# Bk and shifted Bk: notes on $N$ distant H$_2$ molecules

**Beside "N separate two-level pairs".** Each molecule carries two real orthonormal atomic orbitals $a$, $b$, and the molecules do not interact. The singlet configurations of one molecule are the covalent $C$ (both orbitals singly occupied) and the ionic $I_a$, $I_b$ (one orbital doubly occupied). With the energy of $C$ as zero,

$$h=\begin{pmatrix}0&K/\sqrt2&K/\sqrt2\\K/\sqrt2&2\Delta&X\\K/\sqrt2&X&2\Delta\end{pmatrix},\qquad K>0,\quad 0<X<2\Delta .$$

Here $X=(ab|ab)$ is the self-repulsion of the density $ab$, hence positive. The model space $P$ is the product of all $C$, with energy $E_0$; $Q$ holds the other products. Correlation energy means $\varepsilon=E-E_0$.

The numbers below use assumed model parameters: $\Delta$ = 5 eV, $K$ = 4 eV, $X$ = 0.2 eV. The example has $N$ = 10.

**Beside "keep only the diagonal".** Bk replaces $QHQ$ by its diagonal $D$:

$$H_{\rm eff}(E)=H_{PP}+H_{PQ}(E-D)^{-1}H_{QP}.$$

The model function couples to $2N$ singly ionic products, each with strength $K/\sqrt2$. Products with more ionic molecules do not couple to $P$, and a diagonal $D$ cannot bring them in. So

$$\varepsilon=\frac{NK^2}{\varepsilon-2\Delta}\;\Rightarrow\;\varepsilon_B(N)=\Delta-\sqrt{\Delta^2+NK^2}.$$

## An attempt that is wrong

**Warning: line 2 is false, and so is the answer in line 3.**

1. For one molecule, Bk gives $\varepsilon_B(1)=\Delta-\sqrt{\Delta^2+K^2}$ = −1.4031 eV.
2. This is the lowest eigenvalue in the space $P+Q$, so by the Rayleigh–Ritz principle the full-CI energy cannot lie above it.
3. Energies of distant molecules add. The full-CI correlation energy of 10 molecules is therefore at most $N\varepsilon_B(1)$ = −14.031 eV.

**The symptom.** Diagonalise $h$ in full. The combination $(I_a+I_b)/\sqrt2$ has energy $2\Delta+X$ and couples to $C$ with strength $K$; $(I_a-I_b)/\sqrt2$ decouples at $2\Delta-X>0$. The lowest root is $-s$, with

$$s=\sqrt{(\Delta+X/2)^2+K^2}-(\Delta+X/2).$$

This gives $-s$ = −1.3815 eV, above the supposed upper bound. No upper bound can lie below the energy it bounds.

**The faulty line.** It is line 2. The Bk energy is an eigenvalue of a changed operator, $H_B=H-W$, where $W$ is the off-diagonal part of $QHQ$. Rayleigh–Ritz concerns expectation values of $H$. Dropping a matrix element does not restrict the trial function; it alters the operator.

## The mended derivation

Let $\Psi$ be the normalised lowest eigenvector of $H_B$ for one molecule. Then

$$\langle\Psi|H|\Psi\rangle=\varepsilon_B(1)+\langle\Psi|W|\Psi\rangle .$$

The two ionic coefficients of $\Psi$ are equal, so $\langle W\rangle=Xw$, where $w$ is the total ionic weight. From the two-level problem with gap $2\Delta$ and coupling $K$,

$$w=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+K^2}}\right).$$

The product of $N$ such functions gives a valid bound:

$$-Ns\;\le\;N\left[\varepsilon_B(1)+Xw\right].$$

For 10 molecules the right side is −13.8121 eV and the full-CI value is −13.8151 eV.

The full-CI energy $-s$ of one molecule is compared with the Bk energy $\varepsilon_B(1)$ and the valid bound $\varepsilon_B(1)+Xw$ as $X$ varies, with $\Delta$ = 5 eV and $K$ = 4 eV held fixed. All three meet at $X=0$. For $X>0$ the Bk energy stays where it was while the full-CI energy rises above it, and the valid bound lies above both.

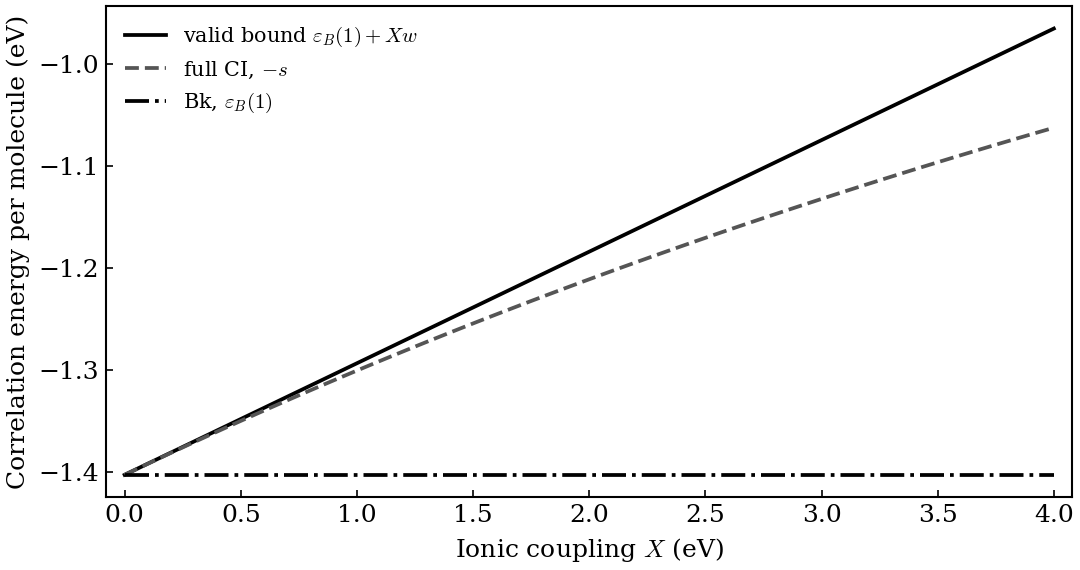

**Beside "the diagonal".** $D$ depends on the basis of $Q$. With $(I_a\pm I_b)/\sqrt2$ as basis, $W=0$ for one molecule, and Bk returns $-s$.

**Beside "grows as $\sqrt N$".** Applied to the whole system at once, Bk gives $\varepsilon_B(N)/\sqrt N\to-K$ as $N\to\infty$, whereas full CI gives $-Ns$. The cause is that $\varepsilon$, the energy of all molecules, stands in the denominator for exciting one.

**Beside "replace $E$ by $E_0$".** The denominator becomes $-2\Delta$, and shifted Bk gives

$$\varepsilon_S(N)=-\frac{NK^2}{2\Delta},$$

linear in $N$. It is no upper bound either: $s=K^2/(2\Delta+X+s)<K^2/(2\Delta)$, so $\varepsilon_S(N)<-Ns$ for every $N$.

## Size of the error

The false bound lies below the full-CI energy by $N[-s-\varepsilon_B(1)]$. That is 21.6 meV per molecule and 216 meV for 10 molecules.

For whole-system Bk the sign of the error depends on $N$. Inserting $K^2=s^2+(2\Delta+X)s$ into $\varepsilon_B(N)<-Ns$ gives

$$N<1+\frac{X}{s},$$

here 1.14. Whole-system Bk thus lies below full CI for $N=1$ and above it from $N=2$ on.

| $N$ | full CI (eV) | whole-system Bk (eV) | shifted Bk (eV) |
|---:|---:|---:|---:|
| 1 | −1.382 | −1.403 | −1.600 |
| 2 | −2.763 | −2.550 | −3.200 |
| 10 | −13.82 | −8.601 | −16.00 |